Worked problem: finding a biased mass-flow controller by reconstruction

Problem

An etcher has 8 gas lines. Meters independent of the mass-flow controllers give the deviations x of the flows from their setpoints s. The made-up data for lines 1 to 8, in sccm (standard cm³/min), are

s = (200, 100, 50, 40, 30, 20, 15, 10) sccm
x = (1.0, -2.0, -1.0, -0.8, -0.6, -0.4, -0.3, -0.2) sccm

Assume the noise-free model x = g s + f eⱼ: a common drift changes every flow by the fraction g, and one controller j adds a bias f ≠ 0. Here eⱼ is the j-th unit vector, and a prime denotes the transpose. The fault index is

Q(x) = x′Mx, with M = I − ss′/S and S = s′s,

and the assumed alarm limit is 1 sccm². Check for an alarm, find j, f and g, and give a noise level that the diagnosis survives.

Solution

1. Reconstruct one line.

Let M be any symmetric positive semidefinite matrix with all Mᵢᵢ > 0, and define the residual r = Mx. Subtracting a trial bias b from line i gives

Q(x − b eᵢ) = Q(x) − 2b rᵢ + b²Mᵢᵢ.

This parabola has its minimum at b = rᵢ/Mᵢᵢ. The drop in Q there is the reconstruction-based contribution

RBCᵢ = rᵢ²/Mᵢᵢ = (eᵢ′Mx)²/(eᵢ′Meᵢ).

With M dimensionless, r and b are in sccm, and Q and RBC in sccm².

2. Prove the guarantee.

A pure fault x = f eⱼ gives rᵢ = f Mᵢⱼ and Q = f²Mⱼⱼ. Since M is positive semidefinite, M = A′A for some matrix A with columns aᵢ. Then Mᵢⱼ = aᵢ′aⱼ, and the Cauchy–Schwarz inequality gives Mᵢⱼ² ≤ MᵢᵢMⱼⱼ. Hence

RBCᵢ = f²Mᵢⱼ²/Mᵢᵢ ≤ f²Mⱼⱼ = RBCⱼ = Q.

No healthy line outranks the faulty one, whatever the size or sign of f. A tie occurs if and only if aᵢ and aⱼ are parallel. Reconstructing line j returns the bias: rⱼ/Mⱼⱼ = f.

3. Check the etcher's matrix.

Our M is symmetric with M² = M, so it is positive semidefinite, and Mᵢᵢ = 1 − sᵢ²/S > 0. Because Ms = 0, the drift drops out of r and Q, and step 2 applies. For i ≠ j,

MᵢᵢMⱼⱼ − Mᵢⱼ² = (S − sᵢ² − sⱼ²)/S > 0,

since the other six setpoints are nonzero. Ties are therefore excluded.

4. Insert the numbers.

With S = 55725 sccm² and s′x = −114.5 sccm², the residual r = x − s(s′x)/S gives:

Line | Mᵢᵢ | rᵢ (sccm) | RBCᵢ (sccm²)
1 | 0.282 | 1.411 | 7.055
2 | 0.821 | -1.795 | 3.925
3 | 0.955 | -0.897 | 0.843
4 | 0.971 | -0.718 | 0.530
5 | 0.984 | -0.538 | 0.295
6 | 0.993 | -0.359 | 0.130
7 | 0.996 | -0.269 | 0.073
8 | 0.998 | -0.179 | 0.032

The index Q = 7.055 sccm² exceeds the limit, so the alarm trips. Line 1 has the largest contribution, and reconstructing it reduces Q to zero. Within the model, controller 1 is biased, with

f = r₁/M₁₁ = 5.00 sccm,
g = s′(x − f e₁)/S = -2.00 %.

Ranking by |rᵢ| would wrongly blame line 2, because |r₂/r₁| = s₁s₂/(S − s₁²) = 1.27 exceeds 1.

The root of the index after reconstruction, √Q(x − b eᵢ), is plotted against the trial bias b for lines 1 to 3, with s and x fixed at the given data. Line 2 has the steepest curve at b = 0 because its |rᵢ| is largest, but it falls only to 1.77 sccm, still above the alarm level of 1 sccm on this scale. Only line 1 clears the alarm, reaching zero at b = f = 5.00 sccm.

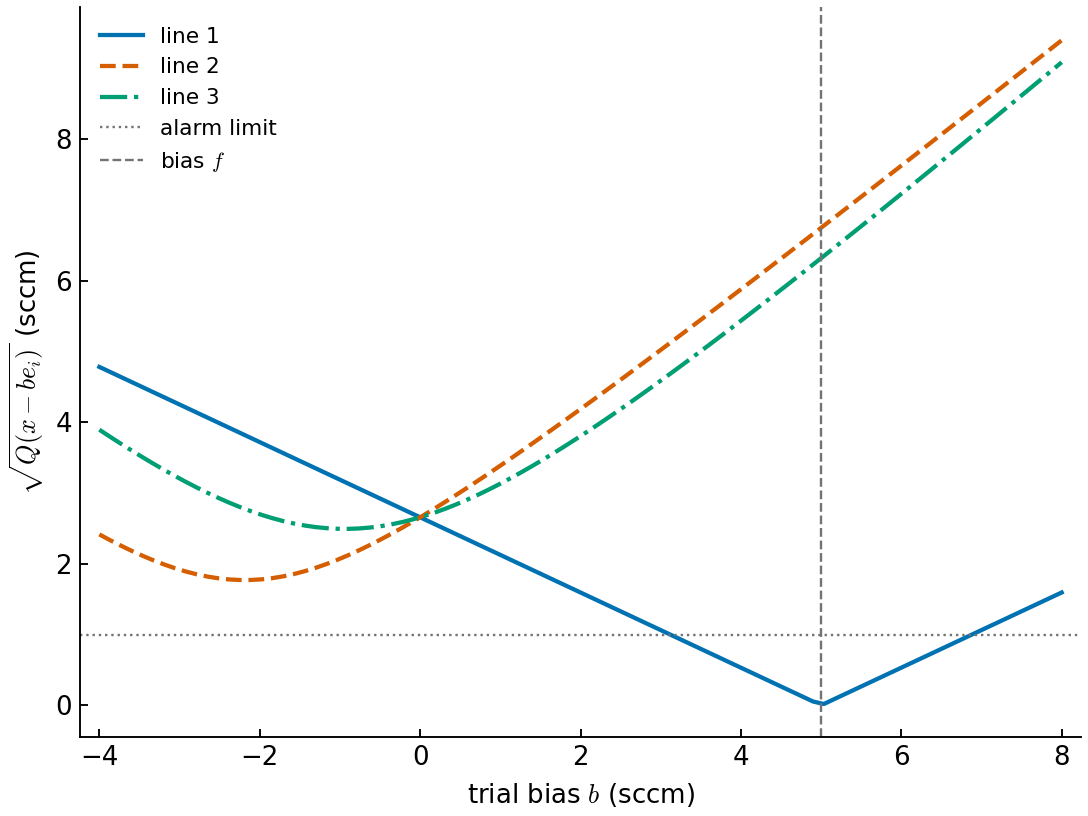

5. Allow for noise.

Since √RBCᵢ = |aᵢ′Ax|/‖aᵢ‖, adding a noise vector n to x moves each root by at most ‖An‖ = √Q(n), again by Cauchy–Schwarz. Line 2 is the runner-up, so line 1 stays on top for any noise with

√Q(n) < (√RBC₁ − √RBC₂)/2 = 0.338 sccm.